# Gate resistance and the maximum oscillation frequency

## Model and conventions

The maximum oscillation frequency $f_{\max}$ of a transistor is the highest frequency at which it can sustain a steady sinusoidal oscillation when connected to a passive network. We calculate it for a MOS transistor under four premises.

1. The transistor is held at a fixed bias point and the signals are small, so the circuit is linear. Source and body are tied together and form the reference node. The bias supplies carry no signal current.
2. The channel current and the terminal charges follow the voltages without delay (quasi-static model). The signal part of the channel current is $g_m v+g_{ds}v_2$, where $v$ is the voltage of the internal gate node and $v_2$ is the drain voltage.
3. The signal charges are those of three reciprocal capacitors: $C_{gs}$ from the internal gate to the reference, $C_{gd}$ from the internal gate to the drain, and $C_{db}$ from the drain to the reference.
4. A resistance $R_g$ lies between the gate terminal and the internal gate node. Source, drain and body have no series resistance.

All element values are positive and independent of frequency. Port 1 is the gate terminal and port 2 is the drain. Capital letters $V$ and $I$ denote complex peak amplitudes with time dependence $e^{j\omega t}$ and $\omega=2\pi f$. Currents count as positive into the transistor, so a port absorbs the mean power $\tfrac12\operatorname{Re}(VI^*)$.

## Problem 1. From terminal charges to a two-port

Write down the gate and drain charges and find the hybrid parameters, defined by

$$V_1=h_{11}I_1+h_{12}V_2,\qquad I_2=h_{21}I_1+h_{22}V_2 .$$

**Solution.** With $C_{gg}=C_{gs}+C_{gd}$ and $C_{dd}=C_{db}+C_{gd}$, the signal charges are

$$q_g=C_{gg}v-C_{gd}v_2,\qquad q_d=-C_{gd}v+C_{dd}v_2 .$$

The gate current is $dq_g/dt$. The drain current is $dq_d/dt$ plus the channel current. In amplitudes,

$$I_1=j\omega\,(C_{gg}V-C_{gd}V_2),\qquad I_2=(g_m-j\omega C_{gd})V+(g_{ds}+j\omega C_{dd})V_2 . \tag{1}$$

Define the feedback ratio $k$, which lies between 0 and 1, and the transit frequency $f_T$ by

$$k=\frac{C_{gd}}{C_{gg}},\qquad \omega_T=2\pi f_T=\frac{g_m}{C_{gg}} . \tag{2}$$

Solving the first of equations (1) for the internal gate voltage gives

$$V=\frac{I_1}{j\omega C_{gg}}+kV_2 . \tag{3}$$

The terminal voltage is $V_1=V+R_gI_1$. Inserting (3) here and in the second of equations (1) yields

$$h_{11}=R_g+\frac{1}{j\omega C_{gg}},\quad h_{12}=k,\quad h_{21}=\frac{\omega_T}{j\omega}-k,\quad h_{22}=G+j\omega C_o , \tag{4}$$

where $C_o=C_{dd}-kC_{gd}$ and

$$G=g_{ds}+kg_m=g_{ds}+2\pi f_TC_{gd} . \tag{5}$$

The gate resistance appears in $h_{11}$ and in none of the other three parameters.

## Problem 2. The meaning of $f_T$ and $G$

(a) Find the magnitude of the current gain with the drain shorted for signals. (b) Find the conductance seen at the drain when the gate terminal is returned to the reference through a resistance $R_S$.

**Solution.** (a) With $V_2=0$ the current gain is $h_{21}$, and

$$|h_{21}|^2=\left(\frac{f_T}{f}\right)^2+k^2 .$$

For $f\ll f_T/k$ the first term dominates and the gain falls as $f_T/f$. Thus $f_T$ is the frequency at which this asymptote reaches unity; the full expression reaches unity at $f_T/\sqrt{1-k^2}$. Throughout, $f_T$ means the quantity defined in (2). It does not depend on $R_g$, because a forced gate current delivers the same charge whatever resistance lies in its path.

(b) The termination imposes $V_1=-R_SI_1$, so the output admittance is

$$Y_{\rm out}=h_{22}-\frac{h_{12}h_{21}}{h_{11}+R_S}.$$

Put $R_t=R_S+R_g$ and $y=\omega R_tC_{gg}$, so that $y=1$ marks the corner frequency of the input circuit. Inserting (4) and taking the real part gives

$$\operatorname{Re}Y_{\rm out}=g_{ds}+\left(kg_m+\frac{k^2}{R_t}\right)\frac{y^2}{1+y^2}.$$

Well below the corner the drain shows the conductance $g_{ds}$. Well above it the conductance approaches $G+k^2/R_t$. With the gate open ($R_S\to\infty$) it equals $G$ at every nonzero frequency.

Equation (3) explains the extra term in $G$. With no gate current, the capacitive divider places the voltage $kV_2$ on the internal gate. The channel responds with a current $kg_mV_2$ in phase with the drain voltage. In this way the lossless capacitor $C_{gd}$, acting through $g_m$, produces a conductance.

## Problem 3. The frequency above which the transistor is passive

Calculate the total signal power $P$ absorbed at both ports for arbitrary $I_1$ and $V_2$. For which frequencies can $P$ be negative?

**Solution.** The absorbed power is given by $2P=\operatorname{Re}(V_1I_1^*+V_2I_2^*)$. With the hybrid equations this becomes

$$2P=\operatorname{Re}(h_{11})|I_1|^2+\operatorname{Re}(h_{22})|V_2|^2+\operatorname{Re}\!\left[(h_{12}+h_{21}^*)V_2I_1^*\right].$$

By (4), the terms in $k$ cancel in the bracket, leaving $h_{12}+h_{21}^*=j\omega_T/\omega$. Hence

$$2P=R_g|I_1|^2+G|V_2|^2+\frac{\omega_T}{\omega}\operatorname{Re}(jV_2I_1^*).$$

The first two terms are losses. The third can have either sign, depending on the phase between gate current and drain voltage, and its coefficient falls as $1/\omega$. To complete the square, introduce the conductance

$$s=\frac{\omega_T}{2\omega R_g}.$$

Then

$$2P=R_g\,|I_1+jsV_2|^2+\left(G-R_gs^2\right)|V_2|^2 . \tag{6}$$

At a given drain amplitude, $P$ is smallest when the first term vanishes:

$$I_1=-jsV_2 . \tag{7}$$

The best gate current therefore lags the drain voltage by a quarter of a period. The minimum of $P$ is negative when $R_gs^2>G$, that is, when $\omega^2<\omega_T^2/(4R_gG)$. The boundary frequency is

$$\boxed{\,f_{\max}=\frac{f_T}{2\sqrt{R_g\,(g_{ds}+2\pi f_TC_{gd})}}\,} \tag{8}$$

Above this frequency both coefficients in (6) are positive, so the transistor absorbs power for every nonzero signal. A passive network cannot supply that power, and a steady oscillation is impossible.

The derivation used premises 1 to 4 and no expansion in frequency. Within the model, (8) therefore holds whether $f_{\max}$ lies below or above the input corner $1/(2\pi R_gC_{gg})$. It also shows that $f_{\max}$ exceeds $f_T$ when $R_gG<1/4$ and falls short of $f_T$ when $R_gG>1/4$.

## Problem 4. An oscillator that reaches the limit

Problem 3 established an upper bound. Show that the bound is attained by constructing a passive network that oscillates with the transistor at any chosen $f\le f_{\max}$. Use a susceptance $B_1$ from the gate terminal to the reference, a susceptance $B_3$ from the gate terminal to the drain, and an admittance $G_L+jB_2$ from the drain to the reference.

**Solution.** We choose the elements so that Kirchhoff's current law holds for the signal (7). For that signal, the first hybrid equation gives the voltage ratio

$$A=\frac{V_1}{V_2}=k-\frac{s}{\omega C_{gg}}-jsR_g .$$

The current balance at the gate terminal is $I_1+jB_1V_1+jB_3(V_1-V_2)=0$. Dividing by $jV_2$ gives

$$-s+(B_1+B_3)A-B_3=0 .$$

Since $A$ has a nonzero imaginary part, $B_1+B_3$ must vanish. The real part then fixes

$$B_1=s,\qquad B_3=-s . \tag{9}$$

Thus $B_1$ is a capacitor of value $s/\omega$ and $B_3$ is an inductor of value $1/(\omega s)$.

The current balance at the drain is $I_2+(G_L+jB_2)V_2+jB_3(V_2-V_1)=0$. From (4), (7) and $\omega_T/\omega=2sR_g$,

$$\frac{I_2}{V_2}=G-2R_gs^2+j(ks+\omega C_o).$$

The inductor contributes $-js(1-A)$, whose real part is $R_gs^2$. Setting the real and imaginary parts of the balance to zero gives

$$G_L=R_gs^2-G=G\left(\frac{f_{\max}^2}{f^2}-1\right),\qquad B_2=s(1-2k)+\frac{s^2}{\omega C_{gg}}-\omega C_o . \tag{10}$$

A capacitor or an inductor provides $B_2$, according to its sign. For $f\le f_{\max}$ the load $G_L$ is not negative, so the network is passive, and the circuit equations have a nonzero sinusoidal solution with no signal source. The load conductance that the oscillator can drive shrinks to zero at $f_{\max}$. Together with Problem 3, this proves that (8) is the maximum oscillation frequency of the model.

## Problem 5. The same frequency from the power gain

Cancel the reverse transmission $h_{12}$ with a lossless element, and find the power gain into a matched load.

**Solution.** Connect an ideal transformer with one winding in series with the gate lead and the other across the drain port. Choose its ratio and polarity so that it adds $-kV_2$ to the input voltage. It then adds $kI_1$ to the output current, and the powers at its two windings sum to zero.

The combined two-port has $h_{12}=0$ and $h_{21}=\omega_T/(j\omega)$, while $h_{11}$ and $h_{22}$ are unchanged. Its input absorbs $\tfrac12R_g|I_1|^2$, whatever the load. Its output is a current source of amplitude $(\omega_T/\omega)|I_1|$ in parallel with $h_{22}$.

A conjugate load tunes out $C_o$ and takes half of the source current in its conductance $G$. It receives the power $(\omega_T/\omega)^2|I_1|^2/(8G)$. The ratio of output to input power is

$$U=\frac{\omega_T^2}{4\omega^2R_gG}=\left(\frac{f_{\max}}{f}\right)^2 . \tag{11}$$

In terms of the admittance parameters $Y_{ik}$ of a linear two-port, Mason's unilateral gain is

$$U=\frac{|Y_{21}-Y_{12}|^2}{4\left(\operatorname{Re}Y_{11}\operatorname{Re}Y_{22}-\operatorname{Re}Y_{12}\operatorname{Re}Y_{21}\right)} .$$

By Mason's theorem it is unchanged by a lossless reciprocal embedding, and it equals the matched power gain when the reverse transmission is zero. The transformer is such an embedding, so (11) is also Mason's gain of the bare transistor.

Two consequences follow from (11). A value of $U$ at a single frequency determines $f_{\max}=f\sqrt U$. Also, neither $U$ nor $f_{\max}$ depends on $C_{db}$, which the load tunes out.

## Problem 6. The effective resistance of a distributed gate

Replace the lumped resistor of premise 4 by a resistive gate electrode. The gate consists of $N$ identical fingers in parallel, each of width $W_f$, gate length $L$ and sheet resistance $R_{\rm sh}$. Each finger is fed at one end through a contact resistance $R_c$. The conductances and capacitances are spread uniformly along the fingers, and the drain is an equipotential. Find the hybrid parameters and the effective $R_g$.

**Solution.** Gate current flows along the width of the finger, so one finger has the end-to-end resistance $R_f=R_{\rm sh}W_f/L$. Its gate capacitance is $C_f=C_{gg}/N$.

Let $\xi$ run from 0 at the contact to 1 at the open end. Write $i(\xi)$ for the current along the finger and $u(\xi)=V(\xi)-kV_2$. Ohm's law and the local form of (1) give

$$\frac{du}{d\xi}=-R_f\,i,\qquad \frac{di}{d\xi}=-j\omega C_f\,u .$$

Hence $u''=\theta^2u$, where $\theta^2=jx$ and $x=\omega R_fC_f$. The solution with $i(1)=0$ is

$$u(\xi)=u(0)\,\frac{\cosh[\theta(1-\xi)]}{\cosh\theta},\qquad i(0)=\frac{u(0)}{R_f}\,\theta\tanh\theta .$$

With $I_1=Ni(0)$ and $V_1=R_ci(0)+u(0)+kV_2$, we find $h_{12}=k$ as before and

$$h_{11}=\frac1N\left(R_c+R_f\,\frac{\coth\theta}{\theta}\right).$$

The drain current depends on the gate voltage through its average along the finger. Integrating the equation for $di/d\xi$ from 0 to 1 gives $i(0)=j\omega C_f\bar u$, where the bar denotes that average. The average gate voltage therefore obeys (3), and $h_{21}$ and $h_{22}$ keep the values in (4).

Problems 3 and 5 use $h_{11}$ through its real part, and in Problem 4 its imaginary part affects $B_2$ but not $G_L$. At each frequency, the power balance (6), the load $G_L=R_gs^2-G$ and the gain $U=\omega_T^2/(4\omega^2R_gG)$ thus carry over with $R_g$ replaced, in $s$ as well, by

$$\operatorname{Re}h_{11}=\frac{R_c+R_fF(x)}{N},\qquad F(x)=\operatorname{Re}\frac{\coth\theta}{\theta}=\frac{\sinh a-\sin a}{a\,(\cosh a-\cos a)}, \tag{12}$$

where $a=\sqrt{2x}$ and $\theta=(1+j)a/2$. The partial-fraction expansion

$$\frac{\coth\theta}{\theta}=\frac1{\theta^2}+\sum_{n=1}^\infty\frac{2}{\theta^2+n^2\pi^2}$$

gives the second form

$$F(x)=\sum_{n=1}^\infty\frac{2n^2\pi^2}{n^4\pi^4+x^2}.$$

Since $\sum n^{-2}=\pi^2/6$, we have $F(0)=1/3$. The effective gate resistance is defined as the low-frequency value of (12):

$$R_g=\frac1N\left(R_c+\frac{R_f}{3}\right). \tag{13}$$

To bound the error of using (13) at finite frequency, subtract the series term by term and use $\sum n^{-6}=\pi^6/945$:

$$0\le\frac13-F(x)=\sum_{n=1}^\infty\frac{2x^2}{n^2\pi^2(n^4\pi^4+x^2)}\le\frac{2x^2}{945}.$$

Thus $\operatorname{Re}h_{11}$ lies below $R_g$ by a fraction no larger than $2x^2/315$.

The maximum oscillation frequency of the distributed gate, called $f_d$ here, solves

$$4\omega^2\,G\,\operatorname{Re}h_{11}(\omega)=\omega_T^2 . \tag{14}$$

Every term of $x^2F(x)$ increases with $x$, so the left side rises steadily from zero and there is one root. Because $\operatorname{Re}h_{11}\le R_g$, equation (8) with the resistance (13) is a lower bound on $f_d$.

## Problem 7. A layout rule

Let each finger be contacted at $m$ ends, with $m=1$ or $2$, and let each contact have the resistance $R_c$. Take all conductances and capacitances proportional to the total width $W=NW_f$, and mark values per unit width with a prime. Find how $f_{\max}$ depends on the layout, and the widest finger that reaches a target frequency $f^\star$.

**Solution.** If both ends are driven with the same voltage, symmetry requires zero current at the middle of the finger. Each finger then acts as two half fingers, each with resistance $R_f/2$, capacitance $C_f/2$ and its own contact. Applying (12) to $mN$ such sections covers both cases:

$$\operatorname{Re}h_{11}=\frac1N\left(\frac{R_c}{m}+\frac{R_fF(x)}{m^2}\right),\qquad x=\frac{\omega R_fC_f}{m^2}.$$

The low-frequency value is

$$R_g=\frac1N\left(\frac{R_c}{m}+\frac{R_{\rm sh}W_f}{3m^2L}\right). \tag{15}$$

The second contact halves the contact term and changes the factor $1/3$ of the sheet term to $1/12$.

The transit frequency is a ratio of two quantities proportional to $W$, so it is independent of the layout. In the product $R_gG$, with $G=G'NW_f$, the finger count cancels. Writing $w=W_f/m$ for the width fed by one contact, we obtain

$$f_{\max}=\frac{f_T}{2\sqrt{G'\left(R_cw+\dfrac{R_{\rm sh}w^2}{3L}\right)}} . \tag{16}$$

Adding fingers of the same width leaves $f_{\max}$ unchanged, because $R_g$ falls by the factor by which $G$ rises. Contacting both ends has the same effect as halving the finger width. Where the sheet term dominates, $f_{\max}$ varies as $1/w$; where the contact term dominates, it varies as $1/\sqrt w$. The two terms are equal at $w=3LR_c/R_{\rm sh}$.

The requirement $f_{\max}\ge f^\star$ means that the bracket in (16) must not exceed $b=f_T^2/(4f^{\star2}G')$. The positive root of this quadratic in $w$ gives

$$w\le w_{\max}=\frac{3L}{2R_{\rm sh}}\left(\sqrt{R_c^2+\frac{4R_{\rm sh}b}{3L}}-R_c\right). \tag{17}$$

By the lower bound of Problem 6, a layout that satisfies (17) also meets the target with the distributed gate.

## Problem 8. A 0.18 µm transistor with a silicided polysilicon gate

A transistor has the gate length $L=$ 0.18 µm and the total width $W=$ 40 µm. Treat its silicided polysilicon gate as a single conducting sheet, with no resistance between silicide and polysilicon. The following values are assumed parameters of a model transistor, and all results below belong to that model.

| Assumed parameter | Value |
|---|---|
| Transconductance $g_m'$ | 0.5 mS/µm |
| Output conductance $g_{ds}'$ | 0.03 mS/µm |
| Gate–source capacitance $C_{gs}'$ | 1.1 fF/µm |
| Gate–drain capacitance $C_{gd}'$ | 0.35 fF/µm |
| Drain–body capacitance $C_{db}'$ | 0.8 fF/µm |
| Sheet resistance with silicide | 8 Ω per square |
| Sheet resistance without silicide | 200 Ω per square |
| Resistance of one contact $R_c$ | 20 Ω |

(a) Find $f_T$ and $G$.

(b) Find $R_g$, $f_{\max}$ and $f_d$ for 1, 4 and 8 silicided fingers contacted at one end (layouts A, B and C), for 8 silicided fingers contacted at both ends (D), and for layout C without silicide (E).

(c) How many silicided fingers are needed for (16) to reach $f^\star=$ 150 GHz?

(d) Using the lumped $R_g$ of layout C, find the unilateral gain and the oscillator elements at 60 GHz.

**Solution.** (a) Multiplying by the width gives $g_m=$ 20 mS, $g_{ds}=$ 1.20 mS, $C_{gg}=$ 58 fF and $C_{gd}=$ 14 fF. From (2), $k=$ 0.241 and $f_T=$ 54.9 GHz.

The feedback term in (5) is $2\pi f_TC_{gd}=$ 4.83 mS, so $G=$ 6.03 mS. Feedback supplies the larger part of $G$. Omitting it from (8) would overstate $f_{\max}$ by a factor of 2.24.

(b) In layout C each finger is 5 µm wide and has $R_f=$ 222 Ω. Equation (15) gives $R_g=$ 11.8 Ω, so $R_gG=$ 0.0709, and (8) gives $f_{\max}=$ 103 GHz. The other layouts follow in the same way. In the table, $x$ is evaluated at the $f_{\max}$ of (8), and $f_d$ is the numerical root of (14).

| Layout | $N$ | $m$ | $R_g$ (Ω) | $f_{\max}$ (GHz) | $x$ | $f_d$ (GHz) |
|---|---|---|---|---|---|---|
| A | 1 | 1 | 613 | 14.3 | 9.25 | 17.7 |
| B | 4 | 1 | 42.0 | 54.5 | 2.21 | 55.3 |
| C | 8 | 1 | 11.8 | 103 | 1.04 | 103 |
| D | 8 | 2 | 3.56 | 187 | 0.474 | 187 |
| E | 8 | 1 | 234 | 23.1 | 5.85 | 25.6 |

All five layouts have the same $f_T$. The condition $R_gG<1/4$ requires a gate resistance below 41.5 Ω. Layouts C and D meet it and can oscillate above $f_T$, while A and E stop below $f_T$.

For layout C, $f_d$ exceeds the lumped result by 0.27 percent. For the single wide finger of layout A, where $x$ is larger, the excess is 24 percent. Comparing C with E shows that the silicide raises $f_d$ by a factor of 4.04 at the same geometry. The input corner of layout C lies at 233 GHz, above its $f_{\max}$.

The plot below shows the lumped $f_{\max}$ of (16) and the root $f_d$ of (14) against the width of a finger contacted at one end, for $R_c=$ 20 Ω and sheet resistances of 8 and 200 Ω per square; the points mark $f_d$ for layouts A, B, C and E. With silicide the contact and sheet terms are equal at $W_f=$ 1.35 µm, around which $f_{\max}$ passes gradually from a $1/\sqrt{W_f}$ to a $1/W_f$ dependence. The lumped result lies below $f_d$ throughout, but the gap becomes appreciable only for fingers so wide that both frequencies fall below $f_T$.

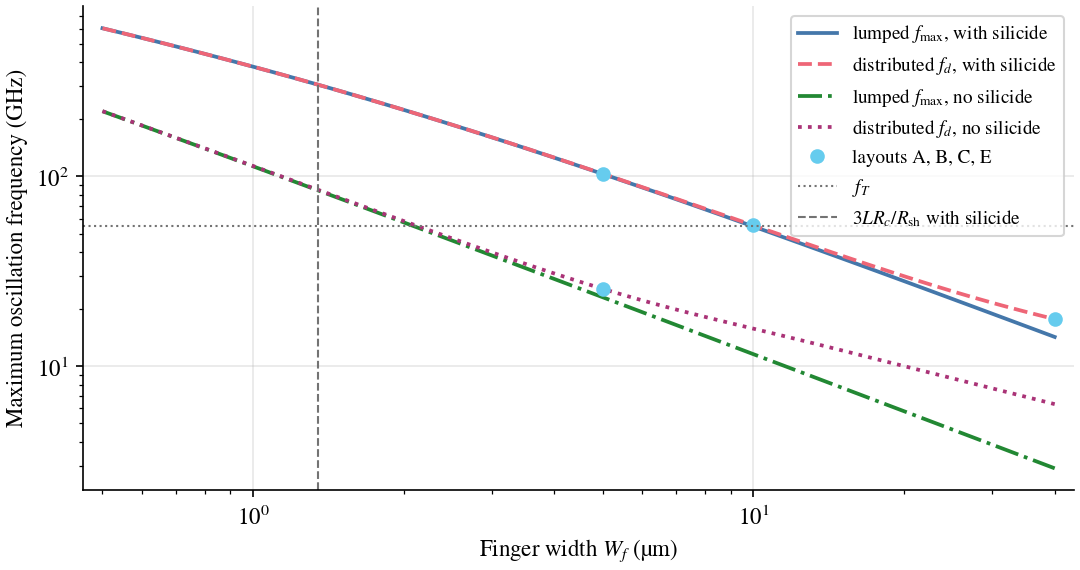

(c) Equation (17) gives $w_{\max}=$ 3.26 µm. The finger count must be at least $W/(mw_{\max})$, rounded up to a whole number. With one contact per finger this means 13 fingers, for which $f_{\max}=$ 157 GHz. With both ends contacted it means 7 fingers, for which $f_{\max}=$ 168 GHz.

(d) At 60 GHz, equation (11) gives $U=$ 2.95, or $10\log_{10}U=$ 4.70 dB. The conductance $s$ is 38.9 mS.

By (9), the network needs a capacitor of 103 fF from the gate terminal to the reference and an inductor of 68.2 pH from the gate terminal to the drain. By (10), $B_2$ is positive and corresponds to a capacitor of 194 fF, and the oscillation is steady with a load resistance $1/G_L=$ 85.0 Ω.

If the network is retuned to higher frequencies, the load conductance it can drive decreases according to (10). It reaches zero at 103 GHz, the maximum oscillation frequency of the model 0.18 µm transistor with eight silicided fingers contacted at one end.